# Volatility cusp at the decomposition of platinum chloride

## Question (30 marks)

Consider a model in which chlorine etches platinum only by forming the vapour molecule Pt$_6$Cl$_{12}$. Its unit is one block of six platinum atoms with three possible states:

- **M**: six atoms of metallic platinum, with the chlorine left in the gas.
- **C**: six formula units of condensed PtCl$_2$.
- **G**: one molecule Pt$_6$Cl$_{12}$ in the gas.

The premises are as follows. Metal and condensed PtCl$_2$ are pure and are the only condensed phases. The gases are ideal. The partial pressure $p(\mathrm{Cl_2})$ is held fixed, and an inert carrier gas keeps the total pressure fixed. Condensed-phase values refer to that total pressure, and gas values to the standard pressure $p^\circ=$ 100 kPa. Enthalpy and entropy differences between the states do not depend on temperature.

Write $P=p(\mathrm{Cl_2})/p^\circ$ and $y=p(\mathrm{Pt_6Cl_{12}})/p^\circ$. To keep the stoichiometry visible, let the condensed halide be MX$_n$ and the vapour molecule M$_m$X$_{mn}$. Here $n=2$ and $m=6$.

The four thermochemical parameters are assumed, so the numerical results belong to the model and not to real platinum chloride.

| Quantity | Basis | Assumed value |
|---|---|---|
| Formation enthalpy $h_f$ of condensed PtCl$_2$ | per mole PtCl$_2$ | −120 kJ/mol |
| Formation entropy $s_f$ of condensed PtCl$_2$ | per mole PtCl$_2$ | −140 J/(mol K) |
| Vaporisation enthalpy $h_v$ | per mole Pt$_6$Cl$_{12}$ | 200 kJ/mol |
| Vaporisation entropy $s_v$ | per mole Pt$_6$Cl$_{12}$ | 180 J/(mol K) |

Formation refers to metal and Cl$_2$ gas. Vaporisation refers to the step from six condensed PtCl$_2$ to one gas molecule.

(a) Find $y(T,P)$ in closed form. (6 marks)

(b) Find the decomposition temperature $T_d$ and the stable solid on each side of it. (4 marks)

(c) Find the change of $d\ln y/dT$ at $T_d$ and the condition for a maximum. (5 marks)

(d) Evaluate the model at $p(\mathrm{Cl_2})=$ 10 kPa, including the vapour pressures at 700 K and 800 K and the width of the peak at half its height. (5 marks)

(e) Find how the peak moves with chlorine pressure, and the limit reached by raising the chlorine pressure at 800 K. (4 marks)

(f) Compare the model with the general statement for enthalpies that vary with temperature. (4 marks)

(g) Show what the number $m$ of metal atoms in the molecule does to the cusp. (2 marks)

## Solution

### (a) Three Gibbs energies and one minimum

Take state M, together with the chlorine it leaves in the gas, as the zero of Gibbs energy. All block energies are per mole of blocks. Forming state C removes $mn/2$ molecules of X$_2$ from the gas. Each mole of them had the chemical potential $\mu^\circ+RT\ln P$, so

$$G_M=0,\qquad G_C=m\left(h_f-Ts_f-\frac n2RT\ln P\right). \tag{1}$$

State G is reached from state C by vaporisation. The ideal-gas term for the vapour adds $RT\ln y$:

$$G_G=G_C+h_v-Ts_v+RT\ln y. \tag{2}$$

At equilibrium the condensed material is in the state of lower Gibbs energy. Vapour formation from it lowers the Gibbs energy while $G_G<\min(G_M,G_C)$ and stops at equality. The equilibrium value of $y$ is therefore the limit to which the stable solid can load a gas that initially contains no platinum.

Setting $G_G=G_C$ gives the halide branch:

$$\ln y_C=\frac{s_v}{R}-\frac{h_v}{RT}. \tag{3}$$

Setting $G_G=G_M=0$ gives the metal branch:

$$\ln y_M=\frac{s_v+ms_f}{R}-\frac{h_v+mh_f}{RT}+\frac{mn}{2}\ln P. \tag{4}$$

Their difference is

$$\ln y_M-\ln y_C=-\frac{G_C}{RT}. \tag{5}$$

If the halide is stable, $G_C<0$ and $y_C<y_M$. If the metal is stable, $G_C>0$ and $y_M<y_C$. In both cases the stable solid has the lower vapour pressure, and the complete solution is

$$\boxed{\,y(T,P)=\min(y_C,\,y_M)\,} \tag{6}$$

Both logarithms are straight lines in $1/T$ at fixed $P$. The model thus reduces the volatility diagram to the lower envelope of two lines.

### (b) Decomposition temperature

The two solids coexist where $G_C=0$. Equation (1) gives

$$T_d=\frac{h_f}{s_f+\frac n2R\ln P}. \tag{7}$$

With $h_f<0$, this temperature is positive if $s_f+\frac n2R\ln P<0$. The stable side follows from

$$\frac{d}{dT}\left(\frac{G_C}{T}\right)_P=-\frac{mh_f}{T^2}>0. \tag{8}$$

Hence $G_C/T$ rises through zero at $T_d$. Condensed PtCl$_2$ is stable below $T_d$, and metallic platinum is stable above it. By equation (5) the two branches meet at $T_d$, so $y$ is continuous there.

### (c) The kink and the condition for a maximum

Differentiate equations (3) and (4) at fixed $P$:

$$\frac{d\ln y_C}{dT}=\frac{h_v}{RT^2},\qquad \frac{d\ln y_M}{dT}=\frac{h_v+mh_f}{RT^2}. \tag{9}$$

The numerator of the second slope is the enthalpy of forming one mole of vapour molecules from the metal,

$$h_r=h_v+mh_f,\qquad m\,\mathrm{M(s)}+\frac{mn}{2}\,\mathrm{X_2(g)}\rightarrow \mathrm{M}_m\mathrm{X}_{mn}\mathrm{(g)}. \tag{10}$$

Passing from condensed halide to metal at $T_d$ changes the slope by

$$\boxed{\,\left.\frac{d\ln y}{dT}\right|_{T_d^+}-\left.\frac{d\ln y}{dT}\right|_{T_d^-}=\frac{m\,h_f}{RT_d^2}\,} \tag{11}$$

The factor $m$ appears because one vapour molecule takes up $m$ formula units of the halide. For Pt$_6$Cl$_{12}$ it is 6.

The volatility rises up to $T_d$ if $h_v>0$ and falls beyond $T_d$ if $h_r<0$. Both conditions together read

$$0<h_v<-mh_f. \tag{12}$$

In words, vaporisation of the halide is endothermic and formation of the gas molecule from the metal is exothermic. Since the slopes in equation (9) keep their signs on their branches, the maximum at $T_d$ is the highest value of $y$ at the given $P$.

With $y_d=y(T_d)$, both branches can be written from the peak outward:

$$\ln\frac{y}{y_d}=\frac{H}{R}\left(\frac1{T_d}-\frac1T\right),\qquad H=\begin{cases}h_v,&T\le T_d\\ h_r,&T\ge T_d.\end{cases} \tag{13}$$

### (d) Numbers

For $m=6$ the enthalpy of gas formation from the metal is $h_r=$ −520 kJ/mol. It is negative while $h_v$ is positive, so condition (12) holds and the model has a maximum.

At $p(\mathrm{Cl_2})=$ 10 kPa, equation (7) gives $T_d=$ 754 K. Equation (3) at this temperature gives a peak vapour pressure of 3.53 Pa. The slopes at the peak are:

| Side of $T_d$ | Stable solid | $d\ln y/dT$ in 1/K |
|---|---|---|
| below | PtCl$_2$ | 0.0423 |
| above | Pt | −0.110 |
| change on heating | PtCl$_2$ to Pt | −0.152 |

The temperature 700 K lies below $T_d$, so the halide branch applies and the vapour pressure is 0.301 Pa. The temperature 800 K lies above $T_d$, so the metal branch applies and the vapour pressure is 0.0300 Pa.

For the width, set $y=y_d/2$ in equation (13). The half-height temperature on each side satisfies

$$\frac1{T_{1/2}}=\frac1{T_d}+\frac{R\ln2}{H}. \tag{14}$$

With $H=h_v$ this is 738 K, and with $H=h_r$ it is 760 K. The full width at half height is 22.4 K. The hot side is the narrower one because $|h_r|>h_v$.

### (e) Effect of chlorine pressure

Insert equation (7) in equation (3):

$$\ln y_d=\frac{s_v}{R}-\frac{h_v}{h_f}\left(\frac{s_f}{R}+\frac n2\ln P\right). \tag{15}$$

The peak height is therefore a power of the chlorine pressure:

$$y_d\propto P^{\,q},\qquad q=\frac{n\,h_v}{2|h_f|}. \tag{16}$$

The model parameters give $q=$ 1.67. Equations (7) and (15) yield:

| $p(\mathrm{Cl_2})$ in kPa | $T_d$ in K | peak $p(\mathrm{Pt_6Cl_{12}})$ in Pa |
|---|---|---|
| 1 | 673 | 0.0760 |
| 10 | 754 | 3.53 |
| 100 | 857 | 164 |

More chlorine moves the peak to higher temperature and raises it. Condition (12) places $q$ between 0 and $mn/2$. These two limits are the exponents at fixed temperature: equation (3) contains no $P$, while equation (4) gives $y_M\propto P^{mn/2}$, which is $P^6$ for Pt$_6$Cl$_{12}$.

Chlorine pressures of 1 kPa, 10 kPa and 100 kPa are compared in the plot of the equilibrium vapour pressure $p(\mathrm{Pt_6Cl_{12}})$ against temperature, with the four thermochemical parameters fixed at their assumed values. All three curves rise along the same halide branch, and each turns down onto its own metal branch at its $T_d$. With more chlorine the turn comes later and the peak is higher.

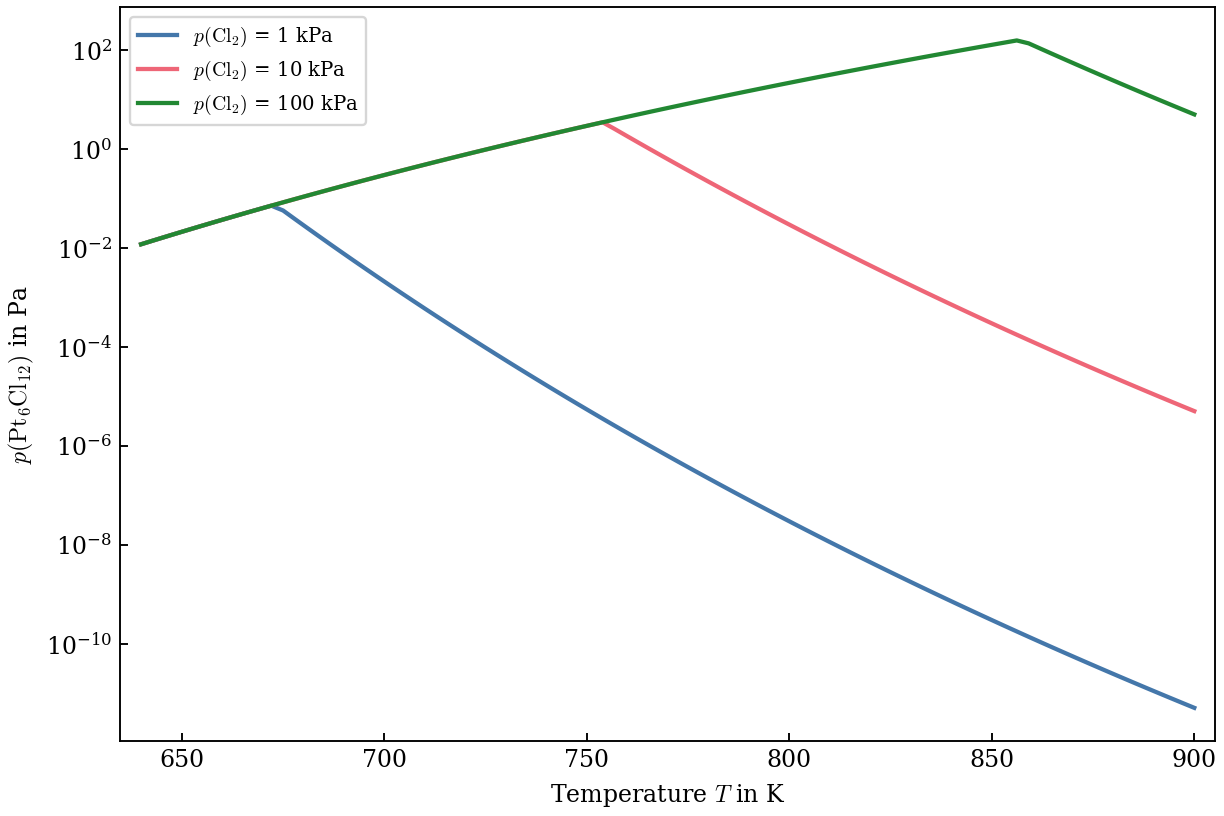

At fixed temperature, raising $P$ increases $y$ along the metal branch until $G_C=0$, that is, until

$$\ln P_d=\frac2n\left(\frac{h_f}{RT}-\frac{s_f}{R}\right). \tag{17}$$

At 800 K this corresponds to $p(\mathrm{Cl_2})=$ 30.0 kPa. Beyond it condensed PtCl$_2$ is the stable solid, and the vapour pressure stays at 22.1 Pa. This plateau is the highest equilibrium vapour pressure at that temperature.

### (f) Comparison with the general statement

Now let the standard enthalpies and entropies vary with temperature. Let $\Delta_fG^\circ$ be the formation Gibbs energy per mole of condensed MX$_n$, and $\Delta_vG^\circ$ the vaporisation Gibbs energy per mole of M$_m$X$_{mn}$. The equilibrium conditions become

$$\ln y_C=-\frac{\Delta_vG^\circ}{RT},\qquad \ln y_M=-\frac{\Delta_vG^\circ+m\,\Delta_fG^\circ}{RT}+\frac{mn}{2}\ln P. \tag{18}$$

At fixed total pressure the Gibbs–Helmholtz relation reads

$$\frac{d}{dT}\left(-\frac{\Delta G^\circ}{RT}\right)=\frac{\Delta H^\circ(T)}{RT^2}. \tag{19}$$

Applying it to both branches at fixed $P$ and subtracting gives

$$\left.\frac{d\ln y_M}{dT}\right|_{T_d}-\left.\frac{d\ln y_C}{dT}\right|_{T_d}=\frac{m\,\Delta_fH^\circ(T_d)}{RT_d^2}. \tag{20}$$

The model result (11) is this statement with $\Delta_fH^\circ(T_d)=h_f$. The three-state block thus reproduces the general kink without approximation.

A constant heat-capacity change $c_f$ of the formation reaction shows where temperature dependence enters. With a reference temperature $T_0$,

$$\Delta_fH^\circ=h_0+c_f(T-T_0),\qquad \Delta_fS^\circ=s_0+c_f\ln\frac{T}{T_0}. \tag{21}$$

The kink is then $m[h_0+c_f(T_d-T_0)]/(RT_d^2)$. The form of the law is unchanged, and the enthalpy is taken at the cusp.

The general condition for a local maximum at $T_d$ is

$$\Delta_vH^\circ(T_d)>0,\qquad \Delta_vH^\circ(T_d)+m\,\Delta_fH^\circ(T_d)<0. \tag{22}$$

Subtracting the first enthalpy from the second gives $m\,\Delta_fH^\circ(T_d)<0$. The two conditions therefore already imply that heating through $T_d$ turns the halide into metal. In the model the enthalpies are constant, so the local maximum is also the highest point.

### (g) Role of the molecule's size

Equation (7) contains no $m$, so the cusp stays at the same temperature for every molecular size. The size of the kink in $\ln y$ is proportional to $m$. At fixed $h_v$ and $h_f$, condition (12) becomes

$$m>\frac{h_v}{|h_f|}. \tag{23}$$

The right-hand side is 1.67 for the assumed parameters. Six metal atoms satisfy the inequality. A model molecule with $m=1$ and the same $h_v$ does not: its formation from the metal would take up 80 kJ/mol. Its vapour pressure would keep rising above $T_d$, with a smaller slope and no maximum.

Dividing the vapour reaction by $m$ refers it to one metal atom and replaces $\ln y$ by $(1/m)\ln y$. The kink of this quantity is $h_f/(RT_d^2)$. The pressure of the actual molecule carries the full factor, and for Pt$_6$Cl$_{12}$ the change of slope is $6h_f/(RT_d^2)$.